\section*{Can two thickness series separate the gate work function from the interface dipole?}

I have three TiN/HfO$_2$/SiO$_2$/Si wafers. On each, the SiO$_2$ is bevelled from 1 to 6 nm, and each has a different HfO$_2$ thickness. The table gives the flat-band voltage in mV against the equivalent oxide thicknesses (EOTs) $t_1$ of the SiO$_2$ and $t_2$ of the HfO$_2$. The values are made up for the exercise and rounded to whole millivolts.

\begin{center}
\begin{tabular}{c|ccc}
$t_1$ (nm) & $t_2=0.4$ nm & $t_2=0.8$ nm & $t_2=1.2$ nm \\ \hline
1 & $-328$ & $-308$ & $-265$ \\
2 & $-347$ & $-317$ & $-277$ \\
3 & $-357$ & $-329$ & $-298$ \\
4 & $-369$ & $-349$ & $-309$ \\
5 & $-388$ & $-362$ & $-319$ \\
6 & $-401$ & $-372$ & $-339$
\end{tabular}
\end{center}

Each reading has an independent standard error $\sigma=3$ mV, rounding included. Each wafer also has an independent random offset, common to its readings, of standard deviation $\sigma_w=5$ mV. I want the charges at the two interfaces, the work-function difference and the dipole step, with error bars. Can eighteen readings give me all four?

\section*{Answer}

They give three numbers: the two charges, and the sum of the work-function difference and the dipole step. No further choice of thicknesses splits that sum.

\subsection*{The model}

Take a one-dimensional stack of two linear dielectrics without volume charge. A sheet charge $Q_1$ per area lies at Si/SiO$_2$ and a sheet charge $Q_2$ at SiO$_2$/HfO$_2$. Let $\Delta$ be the total step of the electrostatic potential $\psi$ across all dipole layers, positive when $\psi$ rises toward the gate. Let $\Phi_{ms}=\Phi_m-\Phi_s$ be the difference of the vacuum work functions of metal and silicon, and $e>0$ the elementary charge. We assume that $Q_1$, $Q_2$, $\Delta$ and $\Phi_{ms}$ are independent of both thicknesses.

A layer of thickness $d_k$ and permittivity $\varepsilon_k$ has the EOT $t_k=d_k\varepsilon_{\mathrm{ox}}/\varepsilon_k$. For SiO$_2$ we assume $\varepsilon_{\mathrm{ox}}=3.9\,\varepsilon_0$. All inferred values below belong to this model stack.

At flat band the field in the silicon vanishes. By Gauss's law the displacement toward the gate is then $Q_1$ in the SiO$_2$ and $Q_1+Q_2$ in the HfO$_2$, so
\begin{equation}
\psi_{\mathrm{gate}}-\psi_{\mathrm{Si}}=\Delta-\frac{Q_1d_1}{\varepsilon_1}-\frac{(Q_1+Q_2)d_2}{\varepsilon_2}.
\end{equation}
Each electrode has its Fermi level at $E_F=-e\psi-\Phi$, and the gate voltage obeys $eV=E_{F,\mathrm{Si}}-E_{F,\mathrm{gate}}$. Hence
\begin{equation}\label{eq:vfb}
V_{FB}=\frac{\Phi_{ms}}{e}+\Delta-\frac{Q_1(t_1+t_2)+Q_2t_2}{\varepsilon_{\mathrm{ox}}}.
\end{equation}
This is a plane over the two thicknesses:
\begin{equation}\label{eq:plane}
\begin{gathered}
V_{FB}=V_0-at_1-bt_2,\\
V_0=\frac{\Phi_{ms}}{e}+\Delta,\qquad a=\frac{Q_1}{\varepsilon_{\mathrm{ox}}},\qquad b=\frac{Q_1+Q_2}{\varepsilon_{\mathrm{ox}}}.
\end{gathered}
\end{equation}

\subsection*{What the plane determines}

Three non-collinear points $(t_1,t_2)$ fix $V_0$, $a$ and $b$, and with them $Q_1=\varepsilon_{\mathrm{ox}}a$ and $Q_2=\varepsilon_{\mathrm{ox}}(b-a)$. But for any voltage $v$ the replacement
\begin{equation}\label{eq:null}
\Phi_{ms}\to\Phi_{ms}+ev,\qquad \Delta\to\Delta-v
\end{equation}
leaves $V_{FB}$ unchanged at every thickness, so the data cannot determine $v$.

The reason is visible in \eqref{eq:vfb}: a sheet $Q$ at EOT distance $\ell$ from the gate contributes $-Q\ell/\varepsilon_{\mathrm{ox}}$, and a thickness series detects it by changing $\ell$. A dipole layer, with $+q$ at $\ell$ and $-q$ at $\ell+\lambda$, contributes
\begin{equation}
-\frac{q\ell-q(\ell+\lambda)}{\varepsilon_{\mathrm{ox}}}=\frac{q\lambda}{\varepsilon_{\mathrm{ox}}}.
\end{equation}
The distance $\ell$ cancels. The dipole therefore acts as a constant, like the work function, whichever interface carries it.

\subsection*{Inverting your table}

Let $V_{ij}$ be the reading at bevel site $i=1,\dots,n$ on wafer $j=1,\dots,m$, with $n=6$ and $m=3$. Write $\bar V_j$ for the wafer means and $\bar V$ for the overall mean. Centre the thicknesses on their means:
\begin{equation}
x_i=t_{1i}-\bar t_1,\quad y_j=t_{2j}-\bar t_2,\quad K_x=\sum_i x_i^2,\quad K_y=\sum_j y_j^2.
\end{equation}
Because $\sum_i x_i=\sum_j y_j=0$, the functions $1$, $x_i$ and $y_j$ are orthogonal on the grid. The least-squares equations decouple and give
\begin{equation}\label{eq:fit}
a=-\frac{\sum_{ij}x_iV_{ij}}{mK_x},\qquad b=-\frac{\sum_j y_j\bar V_j}{K_y},\qquad V_0=\bar V+a\bar t_1+b\bar t_2.
\end{equation}
Your grid has $\bar t_1=3.5$ nm, $\bar t_2=0.8$ nm, $K_x=17.5$ nm$^2$ and $K_y=0.32$ nm$^2$. The wafer means are $-365.0$, $-339.5$ and $-301.2$ mV. From these and the table,
\begin{equation}
a=14.1\ \mathrm{mV/nm},\qquad b=-79.8\ \mathrm{mV/nm},\qquad V_0=-349.7\ \mathrm{mV}.
\end{equation}

\subsection*{How the errors carry through}

First take the thicknesses as error-free. Write the error of a reading as $u_{ij}+w_j$, with independent zero-mean parts of variances $\sigma^2$ and $\sigma_w^2$. The errors of the wafer means, $\eta_j=w_j+\sum_i u_{ij}/n$, are independent and have variance
\begin{equation}
s^2=\sigma_w^2+\frac{\sigma^2}{n}.
\end{equation}
The estimates \eqref{eq:fit} are linear in the readings, so
\begin{equation}
\delta a=-\frac{\sum_{ij}x_iu_{ij}}{mK_x},\qquad \delta b=-\frac{\sum_j y_j\eta_j}{K_y},\qquad \delta\bar V=\frac1m\sum_j\eta_j.
\end{equation}
The wafer offsets drop out of $\delta a$ because $\sum_i x_i=0$. The covariance of $\delta a$ with each $\eta_j$ is proportional to $\sum_i x_i$, and that of $\delta b$ with $\delta\bar V$ to $\sum_j y_j$. The three errors are thus uncorrelated, and their variances add:
\begin{equation}\label{eq:var}
\begin{gathered}
\sigma_a^2=\frac{\sigma^2}{mK_x},\qquad \sigma_b^2=\frac{s^2}{K_y},\qquad
\sigma_{V_0}^2=\frac{s^2}{m}+\bar t_1^{\,2}\sigma_a^2+\bar t_2^{\,2}\sigma_b^2,\\
\sigma_{Q_1}=\varepsilon_{\mathrm{ox}}\sigma_a,\qquad \sigma_{Q_2}=\varepsilon_{\mathrm{ox}}\sqrt{\sigma_a^2+\sigma_b^2}.
\end{gathered}
\end{equation}
The inferred parameters are:

\begin{center}
\begin{tabular}{lcc}
Quantity & Estimate & Standard error \\ \hline
$Q_1/e$ (cm$^{-2}$) & $3.04 \times 10^{11}$ & $9 \times 10^{9}$ \\
$Q_2/e$ (cm$^{-2}$) & $-2.02 \times 10^{12}$ & $2.0 \times 10^{11}$ \\
$\Phi_{ms}/e+\Delta$ (mV) & $-349.7$ & $8.0$
\end{tabular}
\end{center}

The extrapolation to $t_2=0$, the last term of $\sigma_{V_0}^2$ in \eqref{eq:var}, supplies 83\% of that variance. With $\sigma=0$ the wafer offsets would still leave $\sigma_{V_0}=\sigma_w\sqrt{1/m+\bar t_2^{\,2}/K_y}=7.6$ mV. Since $Q_2$ and $V_0$ share both slopes, their errors have the covariance $\varepsilon_{\mathrm{ox}}(\bar t_2\sigma_b^2-\bar t_1\sigma_a^2)$, which gives a correlation coefficient of $0.90$.

To check the plane, split the residuals into parts within and between wafers:
\begin{equation}
\chi^2=\sum_{ij}\frac{(V_{ij}-\bar V_j+ax_i)^2}{\sigma^2}+\sum_j\frac{(\bar V_j-\bar V+by_j)^2}{s^2}.
\end{equation}
The sums have $nm-m-1$ and $m-2$ degrees of freedom, so the expected value is $nm-3=15$. Your data give $\chi^2=13.7$, consistent with the model and the stated errors.

The three wafers lie close to one straight line, $V_0-bt_2$, when each is extrapolated to $t_1=0$ as $\bar V_j+a\bar t_1$ and plotted against $t_2$. The outer curves lie one standard error of the fit above and below it, for $\sigma=3$ mV and $\sigma_w=5$ mV. That error grows from 3.3 mV at $\bar t_2=0.8$ nm to 8.0 mV at $t_2=0$, where the line meets the axis at the sum $\Phi_{ms}/e+\Delta=-349.7$ mV.

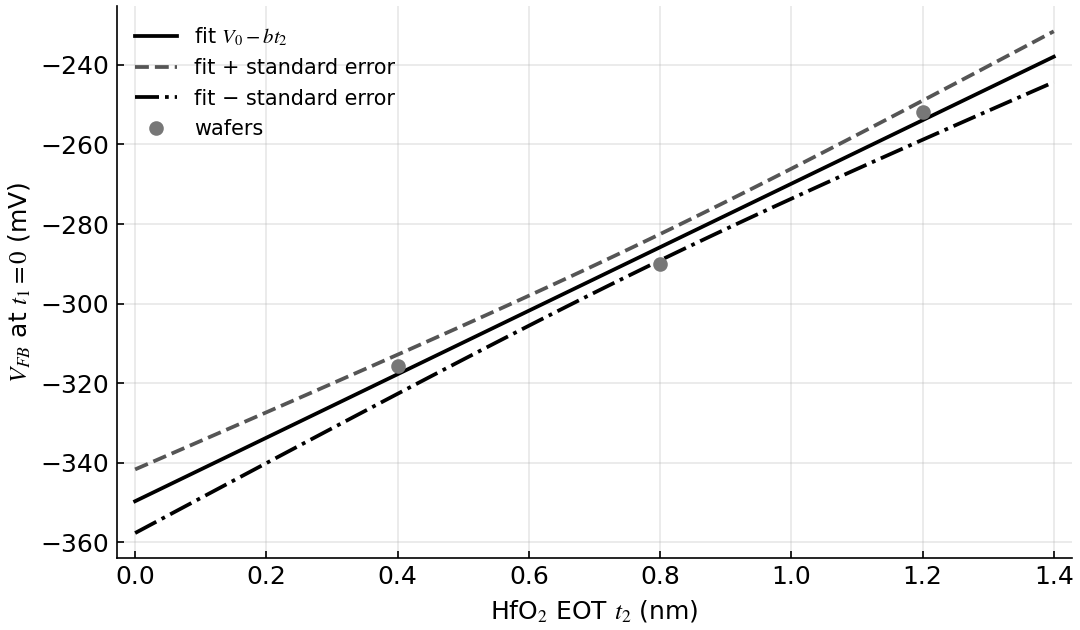

Now let the true EOTs exceed the tabulated ones by constants $\delta_1$ and $\delta_2$. By \eqref{eq:plane}, the slopes and residuals are unchanged, while the fitted intercept becomes $V_0-a\delta_1-b\delta_2$. If the total EOT is right but is divided wrongly between the layers, $\delta_2=-\delta_1=\delta$, the intercept shifts by $-Q_2\delta/\varepsilon_{\mathrm{ox}}$. For an assumed $\delta=0.1$ nm this is $9.4$ mV, and $\chi^2$ does not reveal it.

\subsection*{What the intercept means}

On a single bevel, $t_2$ is fixed. Extrapolating \eqref{eq:vfb} to zero total EOT $t_1+t_2$ then gives $V_0-Q_2t_2/\varepsilon_{\mathrm{ox}}$. For your middle wafer the extra term is $75$ mV, and the second series is what removes it.

Define the effective work function by
\begin{equation}
\Phi_{\mathrm{eff}}=\Phi_s+eV_0=\Phi_m+e\Delta.
\end{equation}
With an assumed $\Phi_s=5.0$ eV, the model has $\Phi_{\mathrm{eff}}=(4.650\pm0.008)$ eV, and any error in $\Phi_s$ passes into it one to one. An assumed $\Phi_m=4.4$ eV requires $\Delta=0.25$ V, whereas an assumed $\Phi_m=4.8$ eV requires $\Delta=-0.15$ V. These two stacks are related by \eqref{eq:null} and fit equally well, so the table leaves even the sign of $\Delta$ open.

Fermi-level pinning falls under the same ambiguity. Model it as a step $(1-S)(\Phi_0-\Phi_m)/e$ at the metal contact, with pinning factor $S$ and a neutrality level at depth $\Phi_0$ below vacuum. Calling the remaining dipole steps $\Delta_{\mathrm{int}}$, we get
\begin{equation}
\Phi_{\mathrm{eff}}=S\Phi_m+(1-S)\Phi_0+e\Delta_{\mathrm{int}}.
\end{equation}
Repeating both series with electrodes of independently known $\Phi_m$, at unchanged $S$, $\Phi_0$ and $\Delta_{\mathrm{int}}$, gives $S$ as the slope of $\Phi_{\mathrm{eff}}$ against $\Phi_m$. The intercept of that line is again a sum, $(1-S)\Phi_0+e\Delta_{\mathrm{int}}$.